# An electron meets two ions

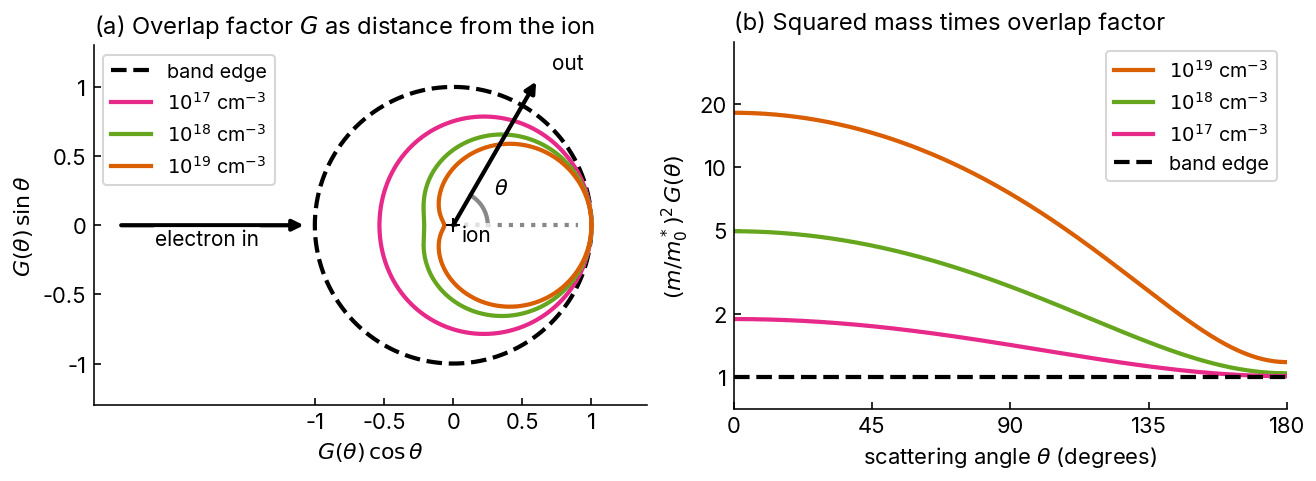

Follow one electron at the Fermi level of n-type InSb with $10^{18}$ conduction electrons per cm³. It passes one ion and leaves at $90^\circ$ to its original path. A second ion sends it straight back the way it came. Both collisions are elastic.

The curves come from a band model that mixes s and p orbitals, with rough typical values for InSb. $G$ is the squared overlap of the electron's cell-periodic states before and after a collision, summed over final spin. $m$ is the electron's mass and $m_0^*$ its value at the band edge. With screening unchanged, the product $(m/m_0^*)^2G$ is the factor by which mass and overlap together multiply each angle's contribution to resistance. The contribution itself also depends on the ion's force and on the forward motion lost, which is zero at $\theta=0$.

**1.** Find $m/m_0^*$ for this electron.

**2.** Measure $G$ for each collision in panel (a). Which collision feels the heavier mass more? Check your products in panel (b).

**3.** When the electron's direction is reversed, the s part of its state keeps its sign and the p part changes sign. Let $L$ be the p weight, with $L<\tfrac12$. Find $L$, then compare $1-2L$ with $m_0^*/m$. What does the comparison explain?

## Solution

**1. Before the collisions.** All the curves in panel (a) meet at $G=1$ in the forward direction. At $\theta=0$, panel (b) therefore shows the squared mass ratio alone. The green curve starts at about 5, so

$$\frac{m}{m_0^*}\approx\sqrt5\approx2.2.$$

Elastic scattering leaves the electron's energy unchanged, so this mass holds for both collisions.

**2. The two turns.** For the right-angle turn, go straight up from the ion to the green curve: $G\approx0.55$. For the reversal, go left from the ion: $G\approx0.2$. The products are

$$5\times0.55\approx2.8,\qquad 5\times0.2=1.0.$$

The green curve in panel (b) confirms both within reading accuracy. The sideways turn feels much of the heavier mass. In the reversal, the overlap cancels almost all of it.

**3. Inside the reversed electron.** The s weight is $1-L$. After reversal the two parts contribute with opposite signs, so the overlap is $(1-L)-L=1-2L$, and

$$G(180^\circ)=(1-2L)^2\approx0.2,$$

$$1-2L\approx0.45,\qquad L\approx0.28.$$

A p share of little more than a quarter is enough to remove four fifths of the backscattering factor, because the two parts interfere.

The mass ratio gives $m_0^*/m\approx1/2.2\approx0.45$, the same number. The s–p mixing that makes the electron heavier also weakens its reversal, by nearly the amount needed to cancel $m^2$. In this model the cancellation becomes exact when the spin-orbit splitting of the valence band is very large.

Now follow the orange curve in panel (b) from left to right: its electron is much heavier, yet on reversal it ends close to the band-edge line too.